Why does a uniform spread of adsorption energies make a growth rate logarithmic in pressure?

Question

I am setting up a rate law for chemical vapour deposition of tungsten from WF₆ on a polycrystalline tungsten surface. To represent the variety of sites, I take Langmuir sites whose adsorption energies are spread uniformly over an assumed width Δ = 0.4 eV. The coverage is then supposed to be

θ = (kT/Δ) ln[(1 + K₀P exp(Δ/kT))/(1 + K₀P)],

and a growth rate proportional to θ is supposed to rise like ln P, with a local reaction order kT/(Δθ).

Can this be derived in two independent ways, so that I can see which assumptions matter? Which site does K₀ belong to? And over what range of pressure does the statement about the order hold?

Answer

K₀ is the adsorption constant of the weakest site. The logarithmic law and the order kT/(Δθ) hold at pressures where the strongest sites are nearly full and the weakest nearly empty. The first derivation below balances rates on each site and then averages over sites. The second counts the configurations of the whole layer and uses neither a rate constant nor the Langmuir isotherm.

The model and the notation

Both routes start from four premises.

(a) The surface has a fixed number Γ of sites per unit area, each of area σ = 1/Γ. A site is empty or holds one intact molecule, and no other species competes for it.

(b) Molecules on different sites do not interact.

(c) The adsorption energy ε is counted positive for binding. It is distributed uniformly between ε₀, the weakest site, and ε₀ + Δ, the strongest.

(d) The gas is ideal and has the temperature T of the surface. P is the partial pressure of the adsorbing gas at the surface, and m is the mass of its molecule.

With k for Boltzmann's constant, define the pure numbers

w = Δ/kT,   u = (ε − ε₀)/kT,   x = K₀P.

By (c), u is uniform between 0 and w. The coverage θ is the occupied fraction of all sites, and the claim to be proved is θ = Θ(x), where

Θ(x) = (1/w) ln[(1 + x e^w)/(1 + x)].   (1)

Route 1: balance the rates on each site, then average

By the kinetic theory of an ideal gas, P/√(2πmkT) molecules strike unit area in unit time. Let a molecule that strikes an empty site stick with probability s. An empty site then fills at the rate aP, where

a = sσ/√(2πmkT).

Let an occupied site lose its molecule to the gas at the rate

b = ν exp(−ε/kT) = b₀ e^(−u),   b₀ = ν exp(−ε₀/kT),

and let the growth reaction consume the molecule at the rate kᵣ, leaving an empty site of the same energy. Take s, ν and kᵣ to be the same on all sites, and let no molecule hop from one site to another. The probability f that a given site is occupied then obeys

df/dt = aP(1 − f) − bf − kᵣf.   (2)

This equation is linear in f. From any initial value, f relaxes at the rate aP + b + kᵣ to the steady value aP/(aP + b + kᵣ).

First put kᵣ = 0, so that adsorption balances desorption. Dividing numerator and denominator by b gives the Langmuir isotherm of that site,

f(u) = x e^u/(1 + x e^u),   (3)

with

K₀ = a/b₀ = [sσ/(ν√(2πmkT))] exp(ε₀/kT).   (4)

The adsorption constant of a site is K₀e^u. It runs from K₀ on the weakest site to K₁ = K₀e^w on the strongest.

The coverage is the mean of f over the sites:

θ = (1/w) ∫ x e^u/(1 + x e^u) du,   taken from u = 0 to u = w.

The numerator of the integrand is the derivative of its denominator, so the antiderivative is ln(1 + x e^u). Inserting the limits gives

θ = (1/w)[ln(1 + x e^w) − ln(1 + x)],

which is (1).

Now restore the reaction, and write ρ = kᵣ/b₀. The steady occupancy becomes

f(u) = x/(x + ρ + e^(−u)) = [x/(x + ρ)] · (x + ρ)e^u/(1 + (x + ρ)e^u).

The first factor does not depend on u, and the second is (3) with x + ρ in place of x. The same integral therefore gives

θ = [x/(x + ρ)] Θ(x + ρ).   (5)

This result can be bounded on both sides. The reaction lowers f on every site, so θ < Θ(x). Also Θ increases with its argument, because each f in (3) does, so θ > [x/(x + ρ)] Θ(x). Together these give

0 < 1 − θ/Θ(x) < kᵣ/(aP + kᵣ).   (6)

Equation (1) thus describes a growing surface when kᵣ ≪ aP, that is, when an empty site is refilled much faster than an adsorbed molecule is consumed.

Route 2: count the configurations of the whole layer

Take a patch of M sites in thermodynamic equilibrium with the gas. Represent the uniform distribution by a ladder of equally spaced energies,

ε(j) = ε₀ + (j + 1/2)Δ/M,   j = 0, 1, …, M − 1,

and let M tend to infinity at the end. Define r = exp(w/M), so that r > 1 and r^M = e^w.

A molecule on rung j has the partition function q exp(ε(j)/kT) = q exp(ε₀/kT) r^(j + 1/2). Here q accounts for its internal motion and its vibration against the surface, and is taken to be the same on all sites. The zero of energy is a gas molecule at rest in its ground state. By (a) and (b), the canonical partition function of N adsorbed molecules is

Z(N) = [q exp(ε₀/kT)]^N r^(N/2) S(N),   (7)

where S(N) is the sum of r^(j₁ + j₂ + …) over all ways of choosing N different rungs j₁, j₂, …, and S(0) = 1.

The gas fixes the chemical potential μ. For an ideal gas,

exp(μ/kT) = Pλ³/(kT q′),   λ = h/√(2πmkT),

where h is Planck's constant and q′ is the internal partition function of a free molecule. The probability p(N) of finding N molecules on the patch is proportional to Z(N) exp(Nμ/kT). With z = q/q′ this reads

p(N) ∝ x^N r^(N/2) S(N),   K₀ = (zλ³/kT) exp(ε₀/kT),   (8)

where again x = K₀P, but K₀ is now defined by partition functions.

To locate the peak of p(N) we need the ratio of successive values of S. Add one rung to the ladder, so that j runs from 0 to M, and evaluate the sum for N molecules on this longer ladder in two ways.

First sort the configurations by the top rung. Those in which it is empty contribute S(N). Those in which it is occupied contribute r^M S(N − 1).

Then sort them by the bottom rung. The rungs 1 to M are the original ladder shifted up by one step, which gives each molecule on them an extra factor r. Configurations with the bottom rung empty therefore contribute r^N S(N). Those with the bottom rung occupied contribute r^(N − 1) S(N − 1), since that rung has weight r⁰ = 1.

The two totals are equal:

S(N) + r^M S(N − 1) = r^N S(N) + r^(N − 1) S(N − 1).

Hence, for N from 1 to M,

S(N)/S(N − 1) = (r^M − r^(N − 1))/(r^N − 1),   (9)

and by (8)

p(N)/p(N − 1) = x √r (e^w − r^(N − 1))/(r^N − 1).   (10)

As N increases, the numerator of (10) falls and the denominator rises. The probability therefore grows until the ratio passes through 1 and declines afterwards. The most probable occupation is the integer part of the number N* at which the right side of (10) equals 1. That condition is linear in r^N*:

r^N* (1 + x/√r) = 1 + x e^w √r.

Taking logarithms and using ln r = w/M gives

N*/M = (1/w) ln[(1 + x e^w √r)/(1 + x/√r)].   (11)

As M → ∞ at fixed w, r tends to 1 and N*/M tends to Θ(x).

It remains to show that the mean coverage has the same limit. For large M, the ratio (10) at N = θM tends to x(e^w − e^(wθ))/(e^(wθ) − 1), a strictly decreasing function of θ that equals 1 at θ = Θ(x). Choose a small η > 0. Above the coverage Θ + η/2, every added molecule multiplies p by less than some constant c < 1 that does not depend on M. The total probability of coverages above Θ + η is then at most of order M c^(Mη/2), which tends to zero. The same argument, with molecules removed, applies below Θ − η. The distribution collapses onto θ = Θ(x), which proves (1) a second time.

Setting the limiting ratio equal to 1 also gives the isotherm solved for the pressure:

K₀P = (e^(wθ) − 1)/(e^w − e^(wθ)).   (12)

When e^(wθ) ≫ 1 and e^(w(1 − θ)) ≫ 1, this becomes K₀P ≈ exp[−w(1 − θ)]. The pressure is then proportional to exp[−(ε₀ + Δ(1 − θ))/kT]. The layer acts as if the next molecule were bound with the energy ε₀ + Δ(1 − θ), which is the energy reached by filling the ladder from the strongest site downwards.

The growth law and its order

Let each reaction event deposit one tungsten atom, with a rate constant kᵣ that depends neither on the site nor on P. Any co-reactant is held at fixed conditions and is included in kᵣ. The number of atoms deposited per unit area and time is

G = Γkᵣθ,   (13)

and for kᵣ ≪ aP we may use (1) for θ.

Factoring x e^w out of the numerator in (1) splits the coverage into a logarithm and a remainder:

θ = (1/w) ln(K₁P) + (1/w)[ln(1 + 1/(K₁P)) − ln(1 + K₀P)].

Both logarithms in the square bracket are positive, and ln(1 + y) < y for y > 0. The remainder is therefore smaller in magnitude than 1/w times the larger of 1/(K₁P) and K₀P. This defines the mid-range,

1/K₁ ≪ P ≪ 1/K₀,

which exists when e^w ≫ 1. Within it,

θ ≈ (kT/Δ) ln(K₁P),   G ≈ Γkᵣ(kT/Δ) ln(K₁P).   (14)

This is the logarithmic, or Temkin, law.

The local order is defined as n = d ln G/d ln P at fixed T. Differentiating (1) gives

dθ/d ln P = B/w,   B = x e^w/(1 + x e^w) − x/(1 + x).

By (3), B is the occupancy of the strongest site minus that of the weakest. The order is

n = B/(wθ) = B kT/(Δθ).   (15)

In the mid-range B is close to 1, so n ≈ kT/(Δθ), as you expected. Since B < 1, that short formula is an upper bound on n at every pressure. Putting the two terms of B over a common denominator gives

B = sinh(w/2)/[cosh(w/2) + cosh(ln x + w/2)].   (16)

B is largest at x = e^(−w/2), the geometric centre of the mid-range. There θ = 1/2, the remainder in the logarithmic law vanishes, and

B = tanh(w/4),   n = (2/w) tanh(w/4).

Outside the mid-range, expand (1) directly. For K₁P ≪ 1 it gives θ ≈ x(e^w − 1)/w, so growth is of first order. For K₀P ≫ 1 it gives 1 − θ ≈ (1 − e^(−w))/(wx), and the order tends to zero. For Δ → 0 at fixed x, it reduces to the Langmuir isotherm x/(1 + x).

Numbers for your model

Take T = 700 K and m = 298 amu for WF₆. Besides your assumed width, assume ε₀ = 1.1 eV, σ = 0.2 nm², s = 1, ν = 1 × 10¹³ s⁻¹ and kᵣ = 10 s⁻¹. The results that follow belong to this model surface and are not measured properties of tungsten.

Then kT = 60.3 meV, w = 6.63 and e^w = 758. Equation (4) gives K₀ = 0.00959 Pa⁻¹. The mid-range lies between 1/K₁ = 0.138 Pa and 1/K₀ = 104 Pa, a span of 2.88 decades centred on 3.79 Pa.

P in Pa | θ from (1) | θ from (14) | n from (15) | kT/(Δθ)
0.1 | 0.082 | -0.048 | 0.770 | 1.833
1 | 0.317 | 0.299 | 0.413 | 0.475
10 | 0.635 | 0.646 | 0.214 | 0.238
100 | 0.892 | 0.994 | 0.086 | 0.169
1000 | 0.985 | 1.341 | 0.014 | 0.153

The first and last rows lie outside the mid-range, and there (14) returns a coverage below 0 or above 1.

The plot below shows the coverage from (1) and from the logarithmic law (14) against pressure on a logarithmic axis, for T = 700 K, Δ = 0.4 eV and K₀ = 0.00959 Pa⁻¹. Well inside the mid-range the full isotherm follows the straight line of (14), which it crosses at θ = 1/2. The two part near the marked pressures 1/K₁ = 0.138 Pa and 1/K₀ = 104 Pa, where the line passes through 0 and 1 while the isotherm bends over and approaches these values gradually.

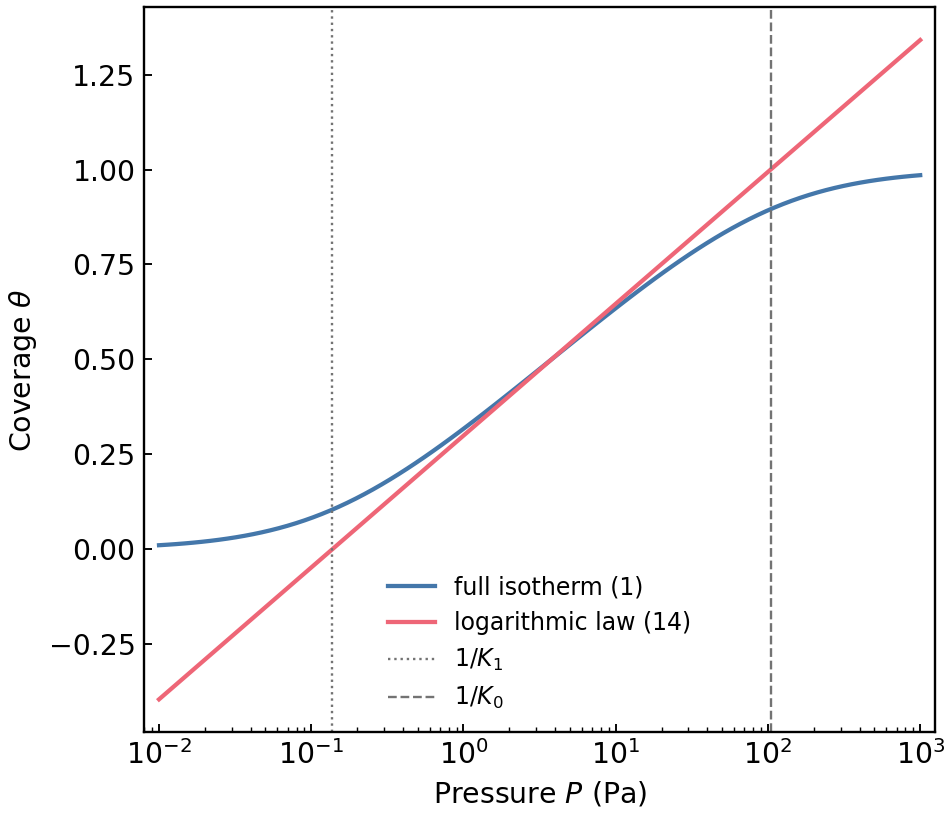

At the centre, the order is 0.280, against 0.302 from kT/(Δθ), and G = 2.50 × 10¹⁵ atoms per cm² per second. If the pressure at one point of a wafer has this central value and at another point is 10 % lower, the growth rates differ by 3.0 %.

At P = 1 Pa, consumption lowers the coverage by 0.51 % according to (5), within the bound of 0.86 % set by (6). At P = 10 Pa, a ladder of M = 100 sites has N*/M = 0.6400 by (11), against the limit 0.6347.

What each route assumes

Route 1 assumes a mechanism: direct adsorption on empty sites, first-order desorption with an Arrhenius rate, and no hopping. For kᵣ = 0 the steady occupancy depends on s and ν through their ratio, so (1) survives if both vary from site to site while s/ν stays fixed. The route does not assume equilibrium with the gas. For that reason it can include the growth reaction, and it supplies both the corrected coverage (5) and the condition kᵣ ≪ aP.

Route 2 assumes equilibrium between layer and gas, the same factor q on all sites, and a large number of sites. It assumes no mechanism, so its result holds whether equilibrium is reached by direct adsorption, through a precursor state or with hopping between sites. Because it contains no rates, it cannot say how fast growth may be before the layer departs from equilibrium.

The two expressions for K₀, (4) and (8), describe the same equilibrium when they are equal. Using √(2πmkT) = h/λ, this requires

ν/s = (kT/h) σ/(zλ²).

This is the condition of detailed balance. It shows that a common s/ν in route 1 and a common q in route 2 are the same physical premise: the sites differ in binding energy but not in adsorption entropy. The assumed values above correspond to z = 2.0 × 10⁴.

Both routes rest on (a) to (d), so their agreement checks the algebra without testing those four premises.

The proportionality G ∝ θ is a further premise, needed for the growth law and not for the equilibrium isotherm. To see its effect, keep the occupancies (3) but let the reaction barrier rise one for one with the binding energy, so that the rate constant is κe^(−u) with κ a constant. Equation (3) gives e^(−u)f = x(1 − f), and averaging over the sites yields

G = Γκx(1 − θ),   n = 1 − B/[w(1 − θ)].

At the centre of the mid-range this order is 0.720, whereas a rate constant common to all sites gives 0.280 for the same coverage.